**Student:** A shorted cell capacitor sits at zero volts. How can it recover a voltage afterwards?

**Lecturer:** Slow polarization keeps charge. The smallest model is an instantaneous capacitance $C$ in parallel with one branch: a capacitance $c$ behind a resistance $R$, with $\tau=Rc$. Assume linear elements, no initial charge, and no leakage or voltmeter current. At terminal voltage $V$, the voltage $u$ on $c$ obeys $\tau\dot u=V-u$. Charging at $V_0>0$ for $t_c$ and shorting for $t_s$ leaves

$$u_0=V_0(1-e^{-t_c/\tau})e^{-t_s/\tau}.$$

Floating conserves $CV+cu=cu_0$, so $\tau\dot V=(c/C)u_0-(1+c/C)V$. After a floating time $t_h$,

$$V=\frac{c\,u_0}{C+c}\left[1-e^{-(1+c/C)t_h/\tau}\right].\tag{1}$$

To first order in $c/C$ this is $V_0(c/C)f(\tau)$, where

$$f(\tau)=(1-e^{-t_c/\tau})\,e^{-t_s/\tau}\,(1-e^{-t_h/\tau}).$$

**Student:** But after a voltage step $V$ your branch draws $(cV/\tau)e^{-t/\tau}$. I want a relaxation current $BV/t$.

**Lecturer:** Then distribute branches as $dc=B\,d\tau/\tau$ between $\tau_1$ and $\tau_2$, with $B$ a constant capacitance. Their currents sum to $(BV/t)(e^{-t/\tau_2}-e^{-t/\tau_1})$, which becomes $BV/t$ for $\tau_1\ll t\ll\tau_2$.

**Student:** You can't just add their recovery voltages. Each branch recharges the others.

**Lecturer:** We can bound that. While floating, each branch voltage is its free decay plus a part $w$ obeying $\tau\dot w=V-w$, starting from zero. Charge conservation gives

$$V=V_1-\frac1C\int w\,dc,\qquad V_1=V_0\frac BC\int_{\tau_1}^{\tau_2}f\,\frac{d\tau}{\tau}.$$

Resistors pull node voltages toward one another, so none turns negative. Hence $w\ge0$ and $V\le V_1$. Since $V_1$ rises with time, $w\le V_1$ too, and

$$(1-\eta)V_1\le V\le V_1,\qquad \eta=\frac BC\ln\frac{\tau_2}{\tau_1}.$$

Thus "small $B/C$" means $\eta\ll1$.

**Student:** And where is the logarithm?

**Lecturer:** Extend the integral to all $\tau$. Because $f\le e^{-t_s/\tau}$ and $f\le t_ct_h/\tau^2$, this adds at most $\delta=(\tau_1/t_s)e^{-t_s/\tau_1}+t_ct_h/(2\tau_2^2)$. Multiply out $f$ and apply Frullani's integral, $\int_0^\infty(e^{-a/\tau}-e^{-b/\tau})\,d\tau/\tau=\ln(b/a)$ for $a,b>0$, twice. For small $\eta$, and $\delta$ small against the logarithm,

$$V\simeq V_0\frac BC\ln\frac{(t_s+t_h)(t_c+t_s)}{t_s(t_c+t_s+t_h)}.\tag{2}$$

The logarithm equals $\ln(1+t_c/t_s)-\ln[1+t_c/(t_s+t_h)]$, so (2) rises with $t_h$ toward the upper limit

$$V_{\max}=V_0\frac BC\ln\left(1+\frac{t_c}{t_s}\right).$$

**Student:** Couldn't one well-chosen branch do the same?

**Lecturer:** Try a model of an Al₂O₃ test array, charged at 1 V for 10 s and floated for 10 s. Assume $C$ = 1 nF, $B$ = 1 pF, $\tau_1$ = 1 ms and $\tau_2$ = 10000 s. For the single branch assume $\tau$ = 10 s and choose $c=eB$ = 2.72 pF, which matches $BV/t$ in value and slope at $t=\tau$. The model gives:

| $t_s$ (s) | One branch, (1) (mV) | Logarithm, (2) (mV) | $V_{\max}$ (mV) |
|---|---|---|---|
| 0.1 | 1.07 | 3.93 | 4.62 |
| 1 | 0.982 | 1.75 | 2.40 |
| 10 | 0.399 | 0.288 | 0.693 |
| 100 | 4.93 × 10⁻⁵ | 0.00830 | 0.0953 |

Here $\eta$ = 1.6 %, and $\delta$ is at most 5.0 × 10⁻⁷ in every row.

**Student:** So they agree within a factor of two in the middle rows and separate at both ends.

**Lecturer:** Yes. As $t_s$ shrinks, (1) saturates, while (2) grows as $\ln(1/t_s)$ because ever faster branches survive the short. As $t_s$ grows, (1) dies as $e^{-t_s/\tau}$, while slower branches keep (2) near $V_0(B/C)\,t_ct_h/t_s^2$.

Compare the single branch (1) with the logarithm (2) and its upper limit $V_{\max}$ as the shorting time varies, with $V_0$ = 1 V, $t_c$ = 10 s, $t_h$ = 10 s and the same capacitances as in the table. The branch follows (2) only for $t_s$ around its own $\tau$ = 10 s. It levels off at shorter times, where (2) keeps rising, and falls far below (2) at much longer ones.

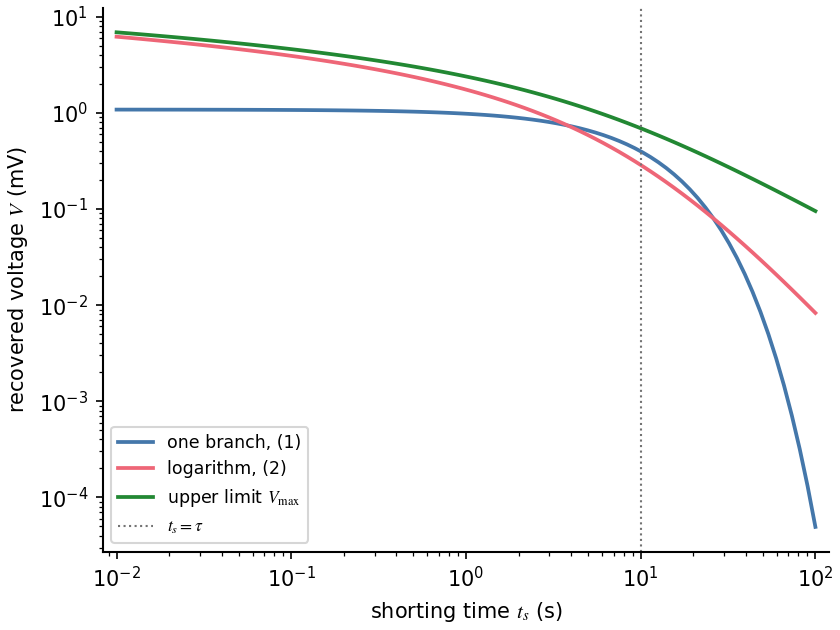

